# Canonical distribution from the Nosé extended Hamiltonian

A system of $N_\mathrm{f}$ degrees of freedom is coupled to one further variable $s$. The combined system is Hamiltonian and has constant energy. This page derives the distribution that the physical system then follows, and the value of the parameter $g$ that makes it canonical at the set temperature $T$. That value depends on whether averages are taken over virtual or over real time:

| Averages at equal intervals of | Distribution of coordinates and real momenta | Canonical at $T$ for |
|---|---|---|
| virtual time $t$ | $\exp[-(N_\mathrm{f}+1)H_0/(gkT)]$ | $g=N_\mathrm{f}+1$ |
| real time $t'$ | $\exp[-N_\mathrm{f}H_0/(gkT)]$ | $g=N_\mathrm{f}$ |

## Premises and conventions

The system is classical, with Cartesian coordinates $q_i$, masses $m_i$ and virtual momenta $p_i$, where $i=1,\dots,N_\mathrm{f}$. The variable $s>0$ is dimensionless and has the momentum $p_s$. The extended Hamiltonian is

$$
H_\mathrm{N}=\sum_i\frac{p_i^2}{2m_is^2}+U(q)+\frac{p_s^2}{2Q}+gkT\ln s .
$$

Here $k$ is the Boltzmann constant, $T$ the set temperature, $Q>0$ the inertia parameter of $s$, and $g>0$ a number still to be chosen. Hamilton's equations for $H_\mathrm{N}$ hold in virtual time $t$. Real time $t'$ and real momenta $p_i'$ are defined by

$$
dt'=\frac{dt}{s},\qquad p_i'=\frac{p_i}{s}.
$$

The physical Hamiltonian, written in real momenta, is

$$
H_0(q,p')=\sum_i\frac{p_i'^2}{2m_i}+U(q).
$$

Three premises are used.

1. $U$ does not depend on time, and the equations of motion have a unique solution for all virtual times.
2. The integral $\int e^{-bU(q)}\,dq$ is finite for the two values $b=(N_\mathrm{f}+1)/(gkT)$ and $b=N_\mathrm{f}/(gkT)$.
3. The virtual-time motion is ergodic on the surface $H_\mathrm{N}=E$: the time average of an integrable function equals its average over the microcanonical measure.

## Step 1: why $p'$ is the physical momentum

Hamilton's equation for the coordinate is $dq_i/dt=\partial H_\mathrm{N}/\partial p_i=p_i/(m_is^2)$. Since $d/dt'=s\,d/dt$,

$$
\frac{dq_i}{dt'}=s\,\frac{p_i}{m_is^2}=\frac{p_i'}{m_i}.
$$

Thus $p_i'$ is mass times velocity in real time. The distribution to be found is that of $(q,p')$.

## Step 2: the invariant measure

By Liouville's theorem the Hamiltonian flow preserves the volume element $dq\,dp\,ds\,dp_s$. It also conserves $H_\mathrm{N}$. The microcanonical measure

$$
d\mu=\delta(H_\mathrm{N}-E)\,dq\,dp\,ds\,dp_s
$$

is therefore invariant. By premise 3, the virtual-time average of a function $A(q,p')$ is

$$
\langle A\rangle_\mathrm{v}
=\frac{\int A(q,p/s)\,d\mu}{\int d\mu}.
$$

## Step 3: changing to real momenta

At fixed $s$, each of the $N_\mathrm{f}$ momenta obeys $dp_i=s\,dp_i'$, so that $dp=s^{N_\mathrm{f}}dp'$. With the abbreviation

$$
h=H_0(q,p')+\frac{p_s^2}{2Q},
$$

the measure becomes

$$
d\mu=s^{N_\mathrm{f}}\,\delta(h+gkT\ln s-E)\,dq\,dp'\,ds\,dp_s .
$$

The variable $s$ now appears in the power and in the logarithm, while $h$ does not contain it.

## Step 4: integrating over $s$

The delta function is the derivative of a step function with respect to $E$. The step admits those $s$ for which $gkT\ln s<E-h$, that is $0<s<s_0$ with

$$
s_0=\exp\!\left(\frac{E-h}{gkT}\right).
$$

Hence

$$
\int_0^\infty s^{N_\mathrm{f}}\,\delta(h+gkT\ln s-E)\,ds
=\frac{\partial}{\partial E}\int_0^{s_0}s^{N_\mathrm{f}}\,ds
=s_0^{N_\mathrm{f}}\,\frac{\partial s_0}{\partial E}.
$$

Because $\partial s_0/\partial E=s_0/(gkT)$, the result is

$$
\frac{s_0^{N_\mathrm{f}+1}}{gkT}
=\frac{1}{gkT}\exp\!\left[\frac{(N_\mathrm{f}+1)(E-h)}{gkT}\right].
$$

The exponent $N_\mathrm{f}+1$ has two sources. The change of momenta supplies $N_\mathrm{f}$ powers of $s$, and the derivative of the logarithm in the delta function supplies one more.

## Step 5: integrating over $p_s$

The dependence on $p_s$ is a Gaussian factor, whose integral is

$$
\int_{-\infty}^{\infty}\exp\!\left[-\frac{(N_\mathrm{f}+1)p_s^2}{2QgkT}\right]dp_s
=\sqrt{\frac{2\pi QgkT}{N_\mathrm{f}+1}} .
$$

It depends on neither $q$ nor $p'$. The same holds for the factor containing $E$. Both cancel on normalisation, which leaves

$$
\boxed{\;\rho_\mathrm{v}(q,p')\propto
\exp\!\left[-\frac{(N_\mathrm{f}+1)\,H_0(q,p')}{gkT}\right]\;}
$$

This is a canonical distribution at the temperature

$$
T_\mathrm{v}=\frac{g}{N_\mathrm{f}+1}\,T .
$$

Sampling at equal intervals of virtual time gives the set temperature, $T_\mathrm{v}=T$, if and only if $g=N_\mathrm{f}+1$.

## Step 6: averages over real time

A virtual interval of length $\tau$ corresponds to the real interval $\tau'=\int_0^\tau dt/s$. The real-time average is

$$
\langle A\rangle_\mathrm{r}
=\lim_{\tau\to\infty}\frac{1}{\tau'}\int_0^{\tau'}A\,dt'
=\lim_{\tau\to\infty}\frac{\tau^{-1}\int_0^\tau (A/s)\,dt}{\tau^{-1}\int_0^\tau (1/s)\,dt}
=\frac{\langle A/s\rangle_\mathrm{v}}{\langle 1/s\rangle_\mathrm{v}} .
$$

The last equality applies premise 3 to numerator and denominator separately. The factor $1/s$ must be placed inside the integral of Step 4, before $s$ is integrated out:

$$
\int_0^\infty s^{N_\mathrm{f}-1}\,\delta(h+gkT\ln s-E)\,ds
=\frac{s_0^{N_\mathrm{f}}}{gkT}
=\frac{1}{gkT}\exp\!\left[\frac{N_\mathrm{f}(E-h)}{gkT}\right].
$$

The integral over $p_s$ is again a constant factor. By premise 2 the remaining integral over $q$ and $p'$ is finite, so $\langle 1/s\rangle_\mathrm{v}$ is finite and positive, and $\tau'$ grows without bound together with $\tau$. The result is

$$
\boxed{\;\rho_\mathrm{r}(q,p')\propto
\exp\!\left[-\frac{N_\mathrm{f}\,H_0(q,p')}{gkT}\right],\qquad
T_\mathrm{r}=\frac{g}{N_\mathrm{f}}\,T\;}
$$

Sampling at equal intervals of real time gives the set temperature if and only if $g=N_\mathrm{f}$.

Step 6, taken with Step 5, shows what happens when $g$ and the kind of time average do not match: the plot gives $T_\mathrm{r}/T$ for $g=N_\mathrm{f}+1$ and $T_\mathrm{v}/T$ for $g=N_\mathrm{f}$ against $N_\mathrm{f}$. The first mismatch samples too high a temperature and the second too low a one. Both errors are large for a few degrees of freedom and shrink towards zero as $N_\mathrm{f}$ grows.

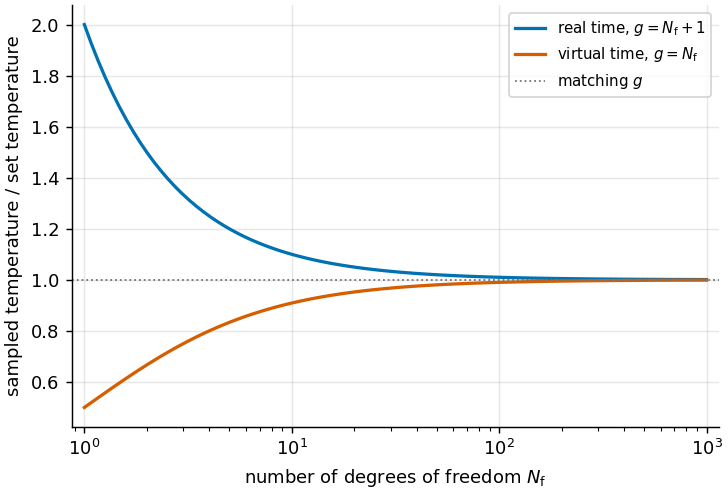

The averaging formula also tells how to treat a trajectory that was run with $g=N_\mathrm{f}$ and stored at equal intervals of virtual time. Giving each stored configuration the weight $1/s$ turns its averages into canonical averages at $T$.

## Second route: the flow in real time

The real-time result can be verified without the delta function. The remaining Hamilton equations are

$$
\frac{dp_i}{dt}=-\frac{\partial U}{\partial q_i},\qquad
\frac{ds}{dt}=\frac{p_s}{Q},\qquad
\frac{dp_s}{dt}=\sum_i\frac{p_i^2}{m_is^3}-\frac{gkT}{s}.
$$

Define $\zeta=p_s/Q$. The product rule gives

$$
\frac{dp_i'}{dt'}=s\,\frac{d}{dt}\frac{p_i}{s}
=\frac{dp_i}{dt}-\frac{p_i}{s}\frac{ds}{dt}
=-\frac{\partial U}{\partial q_i}-\zeta p_i' .
$$

Multiplying the equation for $p_s$ by $s/Q$ gives

$$
\frac{d\zeta}{dt'}=\frac1Q\left(\sum_i\frac{p_i'^2}{m_i}-gkT\right).
$$

Together with $dq_i/dt'=p_i'/m_i$, these are the Nosé–Hoover equations. They form a closed system in $(q,p',\zeta)$, without $s$. Their flow does not preserve volume. Its divergence is

$$
\sum_i\left(\frac{\partial\dot q_i}{\partial q_i}+\frac{\partial\dot p_i'}{\partial p_i'}\right)+\frac{\partial\dot\zeta}{\partial\zeta}=-N_\mathrm{f}\,\zeta ,
$$

where the dot means $d/dt'$. Each momentum contributes $-\zeta$, and the other terms vanish.

Now try the density $\rho=\exp[-b(H_0+Q\zeta^2/2)]$ with a constant $b>0$. Along the flow the forces from $U$ cancel in $\dot H_0$, so that

$$
\frac{dH_0}{dt'}=-\zeta\sum_i\frac{p_i'^2}{m_i},\qquad
\frac{d}{dt'}\frac{Q\zeta^2}{2}=\zeta\left(\sum_i\frac{p_i'^2}{m_i}-gkT\right).
$$

The sum of the two is $-gkT\zeta$, hence $d\ln\rho/dt'=b\,gkT\,\zeta$. A density is stationary if $d\ln\rho/dt'$ plus the divergence of the flow is zero:

$$
(b\,gkT-N_\mathrm{f})\,\zeta=0\quad\Longrightarrow\quad b=\frac{N_\mathrm{f}}{gkT}.
$$

This is the coefficient found in Step 6. Setting $b=1/(kT)$ again requires $g=N_\mathrm{f}$.

## Third route: integrating over $s$ last

The virtual-time exponent can be checked by reversing the order of integration. Take $U=0$ in a finite volume and evaluate the microcanonical average directly. This is a check of the phase-space integral and makes no use of the dynamics.

Collect the $d=N_\mathrm{f}+1$ scaled momenta $x=(p_i'/\sqrt{m_i},\,p_s/\sqrt Q)$. At fixed $s$ they lie on the sphere

$$
\tfrac12|x|^2=R(s),\qquad R(s)=E-gkT\ln s .
$$

The integral of $\delta(|x|^2/2-R)$ over $x$ is proportional to $R^{d/2-1}$, and by symmetry the mean of each $x_j^2$ on the sphere is $2R/d$. Including the factor $s^{N_\mathrm{f}}$ from Step 3,

$$
\left\langle\frac{p_i'^2}{m_i}\right\rangle_\mathrm{v}
=\frac2d\,\frac{\int s^{N_\mathrm{f}}R^{d/2}\,ds}{\int s^{N_\mathrm{f}}R^{d/2-1}\,ds},
$$

where both integrals run over $0<s<e^{E/(gkT)}$. Substitute $R=gkT\,u$, so that $s=e^{E/(gkT)}e^{-u}$. Constant factors cancel, and

$$
\left\langle\frac{p_i'^2}{m_i}\right\rangle_\mathrm{v}
=\frac{2gkT}{d}\,\frac{\int_0^\infty u^{d/2}e^{-(N_\mathrm{f}+1)u}\,du}{\int_0^\infty u^{d/2-1}e^{-(N_\mathrm{f}+1)u}\,du}
=\frac{2gkT}{d}\,\frac{d/2}{N_\mathrm{f}+1}
=\frac{gkT}{N_\mathrm{f}+1}.
$$

This equals $kT_\mathrm{v}$, as Step 5 requires.

## Counting $N_\mathrm{f}$ when total momentum is conserved

Suppose that $n$ Cartesian momenta describe particles in a three-dimensional periodic cell, and that $U$ is unchanged when all particles are shifted together. The forces then sum to zero, so the total virtual momentum $P$ is conserved, and premise 3 fails as stated. Let $P=0$ initially, and replace premise 3 by ergodicity for translation-invariant observables with the measure

$$
\delta(H_\mathrm{N}-E)\,\delta^3(P)\,dq\,dp\,ds\,dp_s .
$$

The total real momentum is $P'=P/s$, and $\delta^3(P)=\delta^3(sP')=s^{-3}\delta^3(P')$. The power of $s$ in Step 3 drops from $n$ to $n-3$. Steps 4 to 6 then hold with $N_\mathrm{f}=n-3$, the number of independent momenta, and the distribution carries the factor $\delta^3(P')$.

## Illustration: CO₂ in the dense fluid

Consider 108 CO₂ molecules in the dense fluid at a set temperature of 320 K, as a model of the drying fluid in a wafer-cleaning chamber. The molecules are flexible and classical, with three atoms each. Their interaction energy is bounded below. Smooth walls, with an energy that grows quadratically outside a box of three unequal edges, hold every atom. The walls remove the translational and rotational symmetry, and they make the integral in premise 2 finite. Ergodicity is assumed.

All Cartesian momenta are independent, so that

$$
N_\mathrm{f}=3\times3\times N_\mathrm{mol},
$$

which is 972. The two formulas $T_\mathrm{v}=gT/(N_\mathrm{f}+1)$ and $T_\mathrm{r}=gT/N_\mathrm{f}$ give the temperatures that are sampled:

| Choice of $g$ | Equal virtual intervals, $T_\mathrm{v}$ (K) | Equal real intervals, $T_\mathrm{r}$ (K) |
|---|---|---|
| $N_\mathrm{f}$ = 972 | 319.67 | 320.00 |
| $N_\mathrm{f}+1$ = 973 | 320.00 | 320.33 |

Suppose that a run uses $g=N_\mathrm{f}$ but is averaged at equal virtual intervals without the weight $1/s$. The sampled temperature is too low by

$$
\Delta T=T-T_\mathrm{v}=\frac{T}{N_\mathrm{f}+1},
$$

which is 0.329 K. To find how long a run must be to reveal this shift, consider the kinetic temperature of a single configuration,

$$
\mathcal T=\frac{1}{N_\mathrm{f}k}\sum_i\frac{p_i'^2}{m_i}.
$$

Under $\rho_\mathrm{v}$ the quantities $p_i'^2/(m_ikT_\mathrm{v})$ are squares of independent standard normal variables, each with mean 1 and variance 2. Therefore $\mathcal T$ has mean $T_\mathrm{v}$ and standard deviation

$$
\sigma=T_\mathrm{v}\sqrt{\frac{2}{N_\mathrm{f}}},
$$

which is 14.5 K. The mean of $M$ uncorrelated configurations has the standard error $\sigma/\sqrt M$. It equals the shift when

$$
M=\frac{\sigma^2}{\Delta T^2}
=\frac{2}{N_\mathrm{f}}\left(\frac{N_\mathrm{f}T}{N_\mathrm{f}+1}\right)^2\left(\frac{N_\mathrm{f}+1}{T}\right)^2
=2N_\mathrm{f}.
$$

For this model fluid, 1944 uncorrelated configurations bring the standard error down to the size of the shift.